# A minimum below the ground state

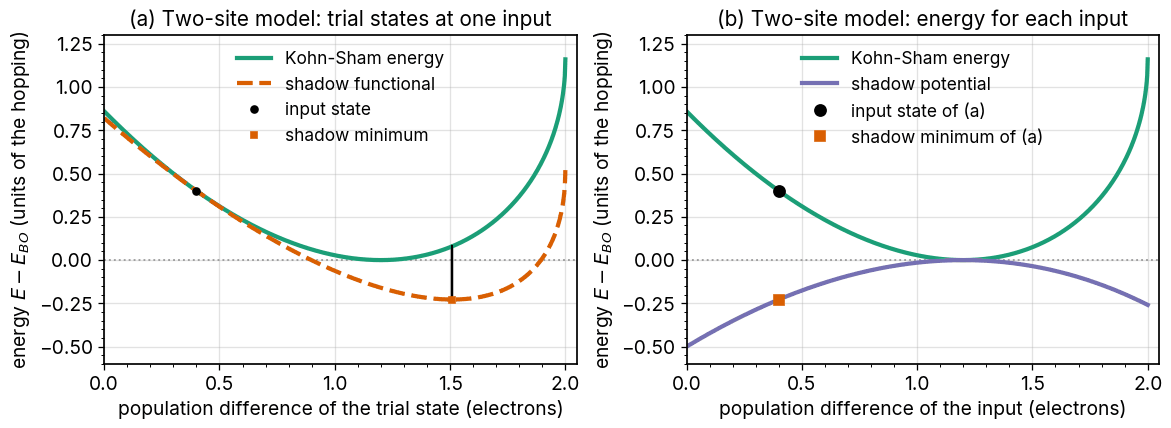

**Claim:** "The shadow energy is found by minimizing over trial states, so, like any variational energy, it can't fall below the ground-state energy."

The orange square in panel (a) refutes this. It is a true minimum, yet it lies below the dotted line, which marks the self-consistent ground state of this two-site, two-electron mean-field model. The variational principle protects the minimum of the teal curve. The dashed curve is a different functional: its interaction energy has been replaced by the tangent at the input state, the black dot.

The space between the curves therefore holds only what the tangent leaves out, and that reveals a quantity which isn't plotted: the interaction strength $k$. Let $m$ be the population difference of the trial state and $p$ that of the input. The model's interaction energy is $\tfrac12 km^2$, so

$$E_{\text{teal}}-E_{\text{dashed}}=\tfrac12 k\,(m-p)^2 .$$

Read the right-hand ends of the curves, at $m=2$: about 1.16 and 0.52. The input sits at $p=0.4$, so

$$k\approx\frac{2\times(1.16-0.52)}{(2-0.4)^2}=\frac{1.28}{2.56}=0.50$$

in units of the hopping per electron squared.

The black vertical bar offers a second measurement. Take its length, and the horizontal distance from the black dot to the bar; the same formula should return the same $k$ within your reading error.

The sign of $k$ settles the claim for every input. Because $k$ is positive, the dashed curve can touch the teal one but never rise above it, so its minimum can't lie above the teal minimum. Panel (b) collects these minima: the violet curve reaches the dotted line only where the input is already self-consistent. Here the shadow energy is a lower bound. In a larger system, where the interaction can curve upward in some directions and downward in others, it need not be a bound of either kind.